# Area theorem for filter group delay

## Statement

**Conventions.** The complex frequency is $s$, and steady-state response is read on the axis $s=j\omega$ with time dependence $e^{j\omega t}$. The transfer function is $H(s)=P(s)/E(s)$, where $P$ and $E$ are polynomials with real coefficients. The degree of $E$ is $N\ge 1$, and roots are counted with multiplicity. With $\varphi=\arg H(j\omega)$, the group delay is

$$\tau(\omega)=-\frac{d\varphi}{d\omega}=-\operatorname{Re}\left[\frac{H'(s)}{H(s)}\right]_{s=j\omega}.$$

The second form follows from $\ln H=\ln|H|+j\varphi$ and $d/d\omega=j\,d/ds$. At a transmission zero on the axis, $\tau$ is defined by its continuous extension from both sides. Jumps of $\varphi$ at such zeros therefore carry no area. This is the continuous group delay.

**Theorem.** If all roots of $E$ lie in the open left half-plane and all finite roots of $P$ lie on the imaginary axis, then

$$\int_0^\infty \tau(\omega)\,d\omega=\frac{N\pi}{2}.$$

**Band-pass form.** A band-pass filter with $n$ resonators and $2n$ poles that meets these premises has area $n\pi$.

**Delay bound.** For such a band-pass filter, the mean group delay over a band from $f_1$ to $f_2$, with $0<f_1<f_2$ and $B=f_2-f_1$, satisfies

$$\bar\tau<\frac{n}{2B}.$$

Problems 1 to 3 prove the theorem, Problem 4 confirms it by direct integration, Problems 5 and 6 treat band-pass filters, and Problem 7 applies the bound to a six-resonator cavity filter.

## Problem 1. The area of one pole

A pole lies at $s_k=-\sigma_k+j\omega_k$ with $\sigma_k>0$. Find its contribution to the group delay, the area of that contribution between $\omega_1$ and $\omega_2$, and the area over the whole real line.

### Solution

**Result.**

$$\tau_k(\omega)=\frac{\sigma_k}{\sigma_k^2+(\omega-\omega_k)^2},\qquad \int_{-\infty}^{\infty}\tau_k\,d\omega=\pi,$$

$$\int_{\omega_1}^{\omega_2}\tau_k\,d\omega=\arctan\frac{\omega_2-\omega_k}{\sigma_k}-\arctan\frac{\omega_1-\omega_k}{\sigma_k}.$$

**Proof.** The factor $1/(s-s_k)$ has the logarithmic derivative $-1/(s-s_k)$. On the axis its delay is

$$\tau_k=\operatorname{Re}\frac{1}{\sigma_k+j(\omega-\omega_k)},$$

and multiplication by the conjugate denominator gives the stated fraction. The function $\arctan[(\omega-\omega_k)/\sigma_k]$ has this fraction as its derivative, which gives the area between two finite limits. As the limits go to $\pm\infty$, the two arctangents go to $\pm\pi/2$, and their difference is $\pi$.

The total area contains neither $\sigma_k$ nor $\omega_k$. Moving a pole within the left half-plane redistributes its delay along the frequency axis and leaves its area over the whole line unchanged.

## Problem 2. The area of one transmission zero

A transmission zero lies at $z=a+jb$. Find its contribution to the continuous group delay and the area of this contribution over the whole real line, for each sign of $a$.

### Solution

**Result.** For $a\ne0$ the contribution is

$$\tau_z(\omega)=\frac{a}{a^2+(\omega-b)^2}.$$

Its area is $+\pi$ for a zero in the right half-plane and $-\pi$ for a zero in the left half-plane. For $a=0$ the contribution vanishes.

**Proof.** The factor $s-z$ has the logarithmic derivative $1/(s-z)$, so

$$\tau_z=-\operatorname{Re}\frac{1}{-a+j(\omega-b)}=\frac{a}{a^2+(\omega-b)^2}.$$

For $a>0$ this is the function of Problem 1 with $\sigma_k=a$ and $\omega_k=b$, and its area is $\pi$. Reversing the sign of $a$ reverses the sign of the function.

For $a=0$ the factor on the axis is $j(\omega-b)$. Its phase is constant on each side of $\omega=b$, so its delay is zero on both sides, and the continuous extension is zero at $\omega=b$ as well. The change of sign at $\omega=b$ is a phase jump, which the definition of $\tau$ excludes.

Two zeros at $a+jb$ and $-a+jb$ have opposite contributions at each frequency. Such a pair leaves the group delay unchanged.

## Problem 3. Proof of the area theorem

Combine the contributions of all poles and zeros to prove the theorem. Then find the area when $N_+$ zeros lie in the right half-plane and $N_-$ zeros in the left half-plane.

### Solution

**Result.** Under the premises of the theorem the area from zero to infinity is $N\pi/2$. With zeros off the axis it is

$$\int_0^\infty\tau\,d\omega=\frac{\pi}{2}\left(N+N_+-N_-\right).$$

**Proof.** The logarithmic derivative of a product is the sum of the logarithmic derivatives of its factors. A constant factor contributes nothing. By Problem 2, zeros on the axis also contribute nothing, so

$$\tau(\omega)=\sum_{k=1}^{N}\frac{\sigma_k}{\sigma_k^2+(\omega-\omega_k)^2}.$$

By Problem 1, each term has area $\pi$ over the whole line, and the sum has area $N\pi$.

Since $E$ has real coefficients, its roots are real or occur in conjugate pairs. Replacing $\omega$ by $-\omega$ exchanges the two terms of a conjugate pair and leaves the term of a real pole unchanged. Thus $\tau(-\omega)=\tau(\omega)$, and half of the area lies at positive frequencies. This proves the theorem.

Zeros off the axis add $N_+\pi-N_-\pi$ to the area over the whole line. The coefficients of $P$ are real too, so the added delay is also even, and halving gives the general formula.

**A case outside the premise.** The all-pass function $H=(1-s)/(1+s)$, with $s$ in normalised units, has one pole and one right half-plane zero. Its delay is $2/(1+\omega^2)$ and its area is $\pi$, twice the value $\pi/2$ that one pole alone gives. The position of the zeros is therefore a necessary part of the theorem's premises.

## Problem 4. Direct integration with finite transmission zeros

In normalised units, let

$$H(s)=\frac{s^2+4}{(s+1)(s^2+s+1)}.$$

Find the continuous group delay as a rational function of $\omega$ and integrate it without using the pole sum.

### Solution

**Result.**

$$\tau(\omega)=\frac{2+\omega^2+2\omega^4}{1+\omega^6},\qquad \int_0^\infty\tau\,d\omega=\frac{3\pi}{2}.$$

**Proof.** The numerator on the axis is $4-\omega^2$. It is real, so it adds no continuous delay. The denominator is $s^3+2s^2+2s+1$, and on the axis it equals $U+jV$ with

$$U=1-2\omega^2,\qquad V=2\omega-\omega^3.$$

The delay is the derivative of $\arg(U+jV)$:

$$\tau=\frac{UV'-U'V}{U^2+V^2}.$$

The two products in the numerator are

$$UV'=2-7\omega^2+6\omega^4,\qquad -U'V=8\omega^2-4\omega^4,$$

and the denominator reduces to $U^2+V^2=1+\omega^6$. This gives the stated delay. The standard integral

$$\int_0^\infty\frac{\omega^m}{1+\omega^6}\,d\omega=\frac{\pi}{6\sin[(m+1)\pi/6]},\qquad 0\le m<5,$$

has the values $\pi/3$, $\pi/6$ and $\pi/3$ for $m=0,2,4$. The area is

$$\frac{2\pi}{3}+\frac{\pi}{6}+\frac{2\pi}{3}=\frac{3\pi}{2},$$

which is $N\pi/2$ for $N=3$. The two transmission zeros at $s=\pm2j$ have not changed it.

## Problem 5. Band-pass filters and the delay bound

A low-pass prototype has $n$ poles in the open left half-plane of its normalised frequency variable $p$. Its finite zeros, at most $n$ in number, lie on the imaginary axis. A band-pass filter with centre angular frequency $\omega_0$ and angular bandwidth $\Delta=2\pi B$ follows from

$$p=\frac{s}{\Delta}+\frac{\omega_0^2}{\Delta s}.$$

Show that this filter meets the premises of the theorem with $2n$ poles. Then prove the delay bound and show that its constant cannot be lowered.

### Solution

**Result.** The area is $n\pi$. Every band-pass filter with $2n$ poles that meets the premises obeys $\bar\tau<n/(2B)$, and no smaller constant holds for this whole class.

**Proof of the pole count.** Each prototype pole $p_k$ leads to

$$s^2-\Delta p_k s+\omega_0^2=0,$$

which has two roots. This gives $2n$ poles. The real part of the transformation is

$$\operatorname{Re}p=\frac{\operatorname{Re}s}{\Delta}\left(1+\frac{\omega_0^2}{|s|^2}\right).$$

The bracket is positive, so $\operatorname{Re}s$ and $\operatorname{Re}p$ have the same sign and vanish together. Poles stay in the left half-plane, and finite zeros stay on the imaginary axis. If the prototype has $m$ finite zeros, the transformation adds $n-m$ zeros at $s=0$, which is also on the axis. The theorem with $N=2n$ gives the area $n\pi$.

**Proof of the bound.** Each term of the pole sum is positive at every real frequency. The part of the area outside the band is therefore positive, and the part inside is smaller than $n\pi$. The mean delay obeys

$$\bar\tau=\frac{1}{2\pi B}\int_{2\pi f_1}^{2\pi f_2}\tau\,d\omega<\frac{n\pi}{2\pi B}=\frac{n}{2B}.$$

The smallest delay in the band cannot exceed the mean, so it obeys the same bound.

**Proof that the constant cannot be lowered.** Take a constant numerator and $n$ pole pairs $-\sigma\pm j\omega_k$, with each $\omega_k$ strictly inside the band. Let $\sigma$ tend to zero from above. By Problem 1, the in-band area of each pole at $+j\omega_k$ tends to $\pi$, and that of its conjugate tends to zero. The total in-band area tends to $n\pi$, and $\bar\tau$ tends to $n/(2B)$.

## Problem 6. The share of the area inside the band

For the transformed filter of Problem 5, express the mean in-band delay through the prototype delay $T(\Omega)$, where $p=j\Omega$ and the prototype band is $-1\le\Omega\le1$. Evaluate it for a Butterworth prototype, whose $n$ poles lie on the unit circle.

### Solution

**Result.** With the in-band area

$$A=\int_{-1}^{1}T(\Omega)\,d\Omega,$$

the mean delay is $\bar\tau=A/(2\pi B)$. For a Butterworth prototype $A=n\pi/2$, so $\bar\tau=n/(4B)$, half of the bound.

**Proof.** On the axis the transformation reads

$$\Omega=\frac{1}{\Delta}\left(\omega-\frac{\omega_0^2}{\omega}\right).$$

This increases with $\omega>0$. Setting $\Omega=\pm1$ gives the band edges

$$\omega_{2,1}=\sqrt{\omega_0^2+\frac{\Delta^2}{4}}\pm\frac{\Delta}{2}.$$

Their difference is $\Delta$ and their product is $\omega_0^2$. The chain rule gives $\tau(\omega)=T(\Omega)\,d\Omega/d\omega$. Integration from $\omega_1$ to $\omega_2$ therefore gives $A$, and division by $\Delta=2\pi B$ gives the mean.

For Butterworth poles $\sigma_k^2+\omega_k^2=1$, and the delay is

$$T(\Omega)=\sum_{k=1}^{n}\frac{\sigma_k}{1-2\omega_k\Omega+\Omega^2}.$$

This form satisfies $T(1/\Omega)/\Omega^2=T(\Omega)$. The substitution $\Omega\to1/\Omega$ then maps the area from 1 to infinity onto the area from 0 to 1, so the two are equal. Their sum is $n\pi/2$ by the theorem, and each is $n\pi/4$. Since $T$ is even, $A=2\,(n\pi/4)=n\pi/2$.

## Problem 7. Six-resonator cavity filter at 38 GHz

A cavity band-pass filter has six resonators, the geometric centre frequency 38 GHz and the bandwidth 500 MHz. In the model each cavity contributes one conjugate pole pair, and all finite transmission zeros lie on the imaginary axis.

1. Bound the mean in-band delay.
2. Find the mean delay of a lossless Chebyshev design, obtained by the transformation of Problem 5, with an assumed minimum in-band return loss of 20 dB.
3. A specification asks for a mean in-band delay of 7.5 ns. Decide whether six resonators can meet it, and find the smallest number that the bound permits.

### Solution

**Result.** The mean delay is below 6 ns for every filter of the model. The Chebyshev design has a mean of 3.15 ns. Six resonators cannot meet the specification, and the bound requires at least 8.

**Part 1.** The filter has $2n=12$ poles and the total area $6\pi$. By Problem 5,

$$\bar\tau<\frac{6}{2B},$$

which is 6 ns. The centre frequency does not enter the bound. It fixes the position of the band, whose edges are 37.751 GHz and 38.251 GHz by Problem 6.

**Part 2.** The prototype has

$$|H(j\Omega)|^2=\frac{1}{1+\varepsilon^2T_6^2(\Omega)},$$

where $T_6$ is the Chebyshev polynomial of degree six. In a lossless filter the reflected power fraction is $1-|H|^2$. Its largest in-band value is $\varepsilon^2/(1+\varepsilon^2)$, because $T_6^2\le1$ there. Equating this to $10^{-L/10}$ for a return loss of $L$ decibels gives

$$\varepsilon=\frac{1}{\sqrt{10^{L/10}-1}},$$

which is 0.101 here.

The poles satisfy $T_6(\Omega)=\pm j/\varepsilon$. Writing $\Omega=\cos(u+jv)$ turns this into $\cos(6u+6jv)=\pm j/\varepsilon$. The real part requires $\cos6u=0$, and the imaginary part then requires $|\sinh6v|=1/\varepsilon$. With $p=j\Omega$, the left half-plane solutions are $p_k=-\sigma_k+j\omega_k$, where

$$\sigma_k=\sinh v\,\sin\theta_k,\qquad \omega_k=\cosh v\,\cos\theta_k,$$

$$\theta_k=\frac{(2k-1)\pi}{12},\qquad v=\frac16\operatorname{arsinh}\frac1\varepsilon,\qquad k=1,\dots,6.$$

By Problem 1, each pole contributes the in-band area

$$A_k=\arctan\frac{1-\omega_k}{\sigma_k}+\arctan\frac{1+\omega_k}{\sigma_k}.$$

| $k$ | $\sigma_k$ | $\omega_k$ | $A_k$ in rad |
|---|---|---|---|
| 1 | 0.135 | 1.09 | 0.924 |
| 2 | 0.368 | 0.797 | 1.87 |
| 3 | 0.502 | 0.292 | 2.15 |

The poles with $k=4,5,6$ are the conjugates of those with $k=3,2,1$ and have the same in-band areas. Hence $A=2(A_1+A_2+A_3)$, which is 9.90 rad. Division by $2\pi B$ gives the mean delay of 3.15 ns.

The in-band share of the total area is $A/(6\pi)$, or 0.525. This exceeds the Butterworth share of one half from Problem 6. The rest of the area lies outside the band.

The comparison of the in-band shares rests on the prototype delay $T(\Omega)$, plotted here at positive $\Omega$ for the six-pole Chebyshev design with 20 dB return loss and for the six-pole Butterworth prototype. The Chebyshev delay peaks just outside the band edge $\Omega=1$ and the Butterworth delay just inside it. By the theorem both curves have the same area from zero to infinity, and for both a large part of it lies beyond the band edge.

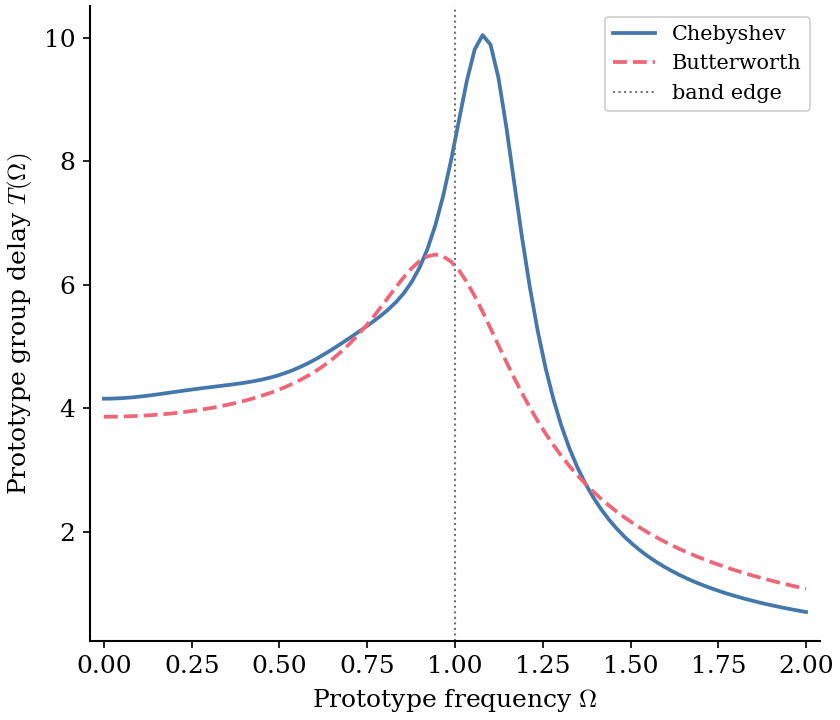

**Part 3.** The required 7.5 ns exceeds the six-resonator bound of 6 ns. No placement of the twelve poles within the model meets the specification at this bandwidth. For a general number of resonators the bound requires

$$n>2B\bar\tau,$$

whose right-hand side is 7.50. The smallest integer above it is 8. This number is a necessary condition; the pole positions then determine how much of the area $n\pi$ falls inside the band.